# The first integral of the NCA equations and the Kondo scale of a silicon dot

## Problem

A model silicon dot has one orbital level with two spin and two valley states, giving $N=4$ degenerate flavours. The charging energy is infinite, so the dot is either empty (index 0) or singly occupied (index 1). Tunnelling conserves spin and valley. It couples each flavour with the same amplitude $V$ to its own flat band, which has density of states $\rho$ and extends from $-D$ to $D$ about the Fermi energy. The temperature is zero.

The assumed parameters of the model are:

- level position $\epsilon_f=$ −2 meV, measured from the Fermi energy;
- hybridisation width $\Delta=\pi\rho V^2=$ 0.25 meV;
- band half-width $D=$ 20 meV.

Use the non-crossing approximation (NCA). Work to leading order in the wide-band limit, in which $D$ is large compared with $|\epsilon_f|$, with $N\Delta\ln(D/\Delta)$ and with the frequencies $|\omega|$ of interest. Frequencies are expressed as energies.

**(a)** Find a first integral of the NCA equations and fix its constant.

**(b)** Extract the Kondo scale $T_0$. Evaluate it for the dot, and for the same model with one valley removed.

**(c)** Find how the inverse resolvents vanish at threshold, and how far below threshold their crossover lies.

## Solution

### (a) The first integral

**Why $N$ stands in one equation and not in the other.** Write $\gamma=\Delta/\pi=\rho V^2$, which is 0.0796 meV here. Measure $\omega$ from the energy of the empty dot with the filled Fermi sea. The resolvents are

$$G_0=\frac{1}{\omega-\Sigma_0},\qquad G_1=\frac{1}{\omega-\epsilon_f-\Sigma_1}.$$

The empty dot can absorb a band electron of any of the $N$ flavours. The occupied dot can emit the one flavour that it holds. The NCA keeps these two processes, with dressed resolvents in the intermediate states:

$$\Sigma_0(\omega)=N\gamma\int_{-D}^{0}d\epsilon\,G_1(\omega+\epsilon),\qquad \Sigma_1(\omega)=\gamma\int_{0}^{D}d\epsilon\,G_0(\omega-\epsilon).$$

**The sign of the inverse resolvents.** Define $Y_m=-1/G_m$. Below the threshold $E_0$ at which the spectra begin, both $Y_m$ are real and positive, so their logarithms are real. Taking the argument of the resolvent as the integration variable gives

$$Y_0=-\omega-N\gamma\int_{\omega-D}^{\omega}\frac{dx}{Y_1(x)},\qquad Y_1=\epsilon_f-\omega-\gamma\int_{\omega-D}^{\omega}\frac{dx}{Y_0(x)}. \tag{1}$$

**What differentiation discards.** With a flat band and a sharp Fermi edge, $\omega$ enters each integral through its limits. The derivative of such an integral is $1/Y_m(\omega)-1/Y_m(\omega-D)$. Since $Y_m(\omega-D)\simeq D$, the band-edge terms contribute $N\gamma/D$ and $\gamma/D$ to the slopes, next to the $-1$ from the term $-\omega$. Here $N\gamma/D=$ 0.0159. The wide-band limit removes these terms and leaves

$$\frac{dY_0}{d\omega}=-1-\frac{N\gamma}{Y_1},\qquad \frac{dY_1}{d\omega}=-1-\frac{\gamma}{Y_0}. \tag{2}$$

**Why $N$ changes sides.** Neither right-hand side contains $\omega$ explicitly. Dividing one equation by the other and separating the variables gives

$$\left(1+\frac{\gamma}{Y_0}\right)dY_0=\left(1+\frac{N\gamma}{Y_1}\right)dY_1 .$$

The factor $N$ from the equation for $Y_0$ thus ends up with the logarithm of $Y_1$:

$$Y_0+\gamma\ln\frac{Y_0}{D}=Y_1+N\gamma\ln\frac{Y_1}{D}+C. \tag{3}$$

**Where the constant comes from.** Equations (2) contain neither $\epsilon_f$ nor $D$, so $C$ has to be taken from (1). Choose $\omega$ negative and in the window

$$|\epsilon_f|,\ N\gamma\ln(D/\gamma)\ \ll\ |\omega|\ \ll\ D .$$

There (2) holds, and the integrands in (1) may be replaced by $1/|x|$. With $L=\ln(D/|\omega|)$,

$$Y_0\simeq|\omega|-N\gamma L,\qquad Y_1\simeq|\omega|+\epsilon_f-\gamma L .$$

To the same order, both logarithms in (3) equal $-L$. Hence

$$C=\left[-\epsilon_f-(N-1)\gamma L\right]-\gamma L+N\gamma L=-\epsilon_f .$$

The matching frequency has cancelled, and for the dot $C=$ 2 meV.

**Why not match at $\omega\to-\infty$.** For $|\omega|\gg D$ the self-energies vanish, and (3) would give $C=-\epsilon_f-(N-1)\gamma\ln(|\omega|/D)$, which is not constant. That region lies outside the premise $|\omega|\ll D$ used to obtain (2).

### (b) The Kondo scale

**How a scale emerges.** Divide (3) by $\gamma$, exponentiate, and multiply by $D/\gamma$:

$$\frac{Y_0}{\gamma}\,e^{Y_0/\gamma}=\frac{D}{\gamma}\,e^{-\epsilon_f/\gamma}\left(\frac{Y_1}{D}\right)^{N}e^{Y_1/\gamma}\equiv\left(\frac{Y_1}{T_0}\right)^{N}e^{Y_1/\gamma}. \tag{4}$$

The last step collects $D$ and $\epsilon_f$ into a single energy,

$$\boxed{T_0=D\left(\frac{\Delta}{\pi D}\right)^{1/N}\exp\left(\frac{\pi\epsilon_f}{N\Delta}\right)} \tag{5}$$

**The numbers.** For the dot, $N\gamma=$ 0.318 meV, so the exponent is $\epsilon_f/N\gamma=$ −6.28. The three factors of (5) give

$T_0=$ 20 meV × 0.251 × 0.00187 = 0.00938 meV,

or $T_0/k_B=$ 0.109 K. An error $\delta C$ in the constant would multiply $T_0$ by $e^{-\delta C/N\gamma}$. A shift of $N\gamma\ln2=$ 0.221 meV in $C$, or in the level position, therefore changes the scale by a factor of two.

**What the prefactor represents.** Suppose $\Sigma_1$ is omitted. Then $Y_1=\epsilon_f-\omega$, and (1) gives $Y_0=-\omega-N\gamma\ln(D/Y_1)$. This vanishes at $Y_1=\delta$, where

$$\delta\,e^{\delta/N\gamma}=De^{\epsilon_f/N\gamma}.$$

For $\delta\ll N\gamma$ the scale is the right-hand side, here 0.0373 meV. The extra factor $(\gamma/D)^{1/N}$ in (5) is therefore the effect of $\Sigma_1$. It is equivalent to lowering the level by $\gamma\ln(D/\gamma)=$ 0.440 meV. The factor tends to 1 as $N\to\infty$ at fixed $N\gamma$, but for this dot it reduces the scale by a factor of 3.98.

**What the valleys contribute.** By (5), the quantity $(T_0/D)^N=(\gamma/D)e^{\epsilon_f/\gamma}$ is independent of $N$ at fixed $\Delta$, $\epsilon_f$ and $D$. Removing one valley therefore gives

$$T_0^{(N=2)}=\frac{\left[T_0^{(N=4)}\right]^2}{D}.$$

This is 4.40 × 10⁻⁶ meV, corresponding to 5.11 × 10⁻⁵ K. In the model, valley degeneracy raises the Kondo scale by a factor of 2130.

### (c) Threshold and crossover

**Why there is one threshold for both resolvents.** By (2), both $Y_m$ fall with slopes steeper than $-1$, so one of them reaches zero at a finite frequency $E_0$. Its logarithm in (3) then diverges. Since $C$ is finite, the other logarithm must diverge too, and $Y_0$ and $Y_1$ vanish together.

**The power laws.** For $Y_0,Y_1\ll\gamma$, equation (4) reduces to $Y_0/\gamma=(Y_1/T_0)^N$. The second of equations (2) becomes $dY_1/d\omega=-(T_0/Y_1)^N$. Integrating from the threshold gives

$$\frac{Y_1}{T_0}=\left[(N+1)\frac{E_0-\omega}{T_0}\right]^{1/(N+1)},\qquad \frac{Y_0}{\gamma}=\left[(N+1)\frac{E_0-\omega}{T_0}\right]^{N/(N+1)}. \tag{6}$$

For the dot the exponents are $1/5$ and $4/5$.

**Restoring the frequency away from threshold.** Put $u=Y_0/\gamma$ and take the $N$th root of (4). In terms of the principal branch of the Lambert function, defined by $W(z)e^{W(z)}=z$,

$$Y_1=N\gamma\,w(u),\qquad w(u)=W\!\left[\frac{T_0}{N\gamma}\left(ue^{u}\right)^{1/N}\right].$$

The first of equations (2) now reads $\gamma\,du/d\omega=-(1+w)/w$, so

$$E_0-\omega=\gamma\int_0^{u}dv\,\frac{w(v)}{1+w(v)}. \tag{7}$$

With $T_0/N\gamma=$ 0.0295, the dot has the following values.

| $u$ | $Y_0$ (meV) | $Y_1$ (meV) | $E_0-\omega$ from (7) (meV) | $E_0-\omega$ from $Y_0$ in (6) (meV) |
|---|---|---|---|---|
| 0.01 | 7.96 × 10⁻⁴ | 0.00295 | 5.85 × 10⁻⁶ | 5.93 × 10⁻⁶ |
| 1 | 0.0796 | 0.0116 | 0.00204 | 0.00188 |
| 4 | 0.318 | 0.0326 | 0.0168 | 0.0106 |

The ratio of the last two columns is 0.986 in the first row and 1.59 in the third.

**What "up to a factor of order one" means.** Define the crossover frequency $\omega^*$ by $u=1$, where the two terms of $dY_1/d\omega$ in (2) are equal. For $T_0\ll N\gamma$ one has $W(z)\simeq z\ll1$ throughout $0\le u\le1$, and so

$$Y_1(\omega^*)=e^{1/N}\,T_0,\qquad E_0-\omega^*=\frac{T_0}{N}\int_0^1dv\,\left(ve^{v}\right)^{1/N}.$$

For $N=4$ the coefficients of $T_0$ are 1.28 and 0.230. Either energy could serve as the definition of the Kondo scale. In this limit both depend on $\epsilon_f$, $\Delta$ and $D$ through (5), and they differ from $T_0$ by numbers fixed by $N$.

At the dot's finite value of $T_0/N\gamma$, the middle row of the table gives $Y_1(\omega^*)=$ 1.24 $T_0$. The crossover lies 0.00204 meV, or 0.218 $T_0$, below the threshold.

The plot below shows $Y_1$ and the distance from threshold $E_0-\omega$ against $u=Y_0/\gamma$ for the dot, with $N=4$ and $T_0=$ 0.00938 meV, together with the power laws $Y_1=T_0u^{1/N}$ and $E_0-\omega=T_0u^{(N+1)/N}/(N+1)$ that follow from (6). For $u\ll1$ the full results (4) and (7) follow these straight lines closely. Around the crossover at $u=1$ they bend upwards, and beyond it the power laws increasingly underestimate both energies.

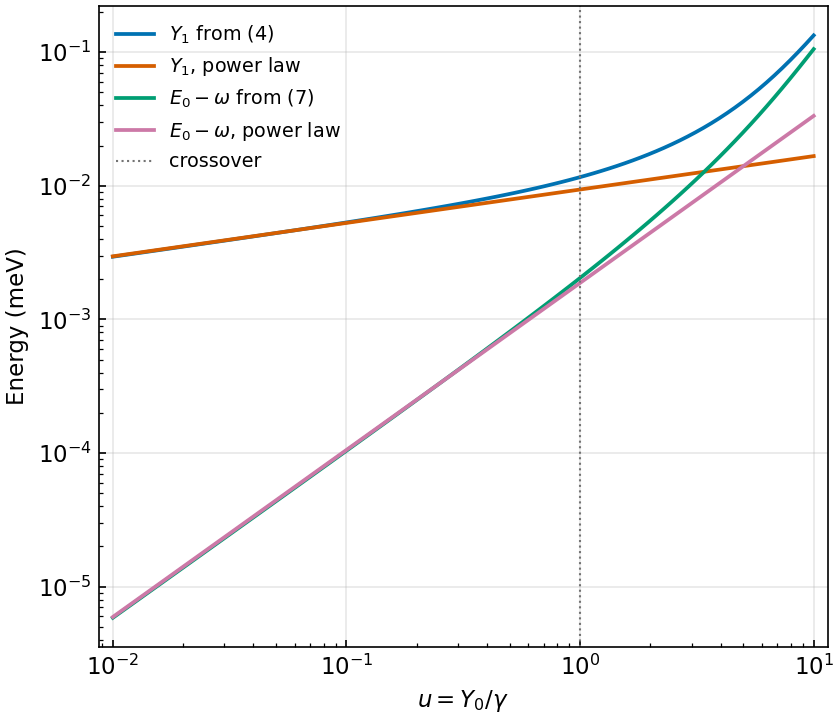

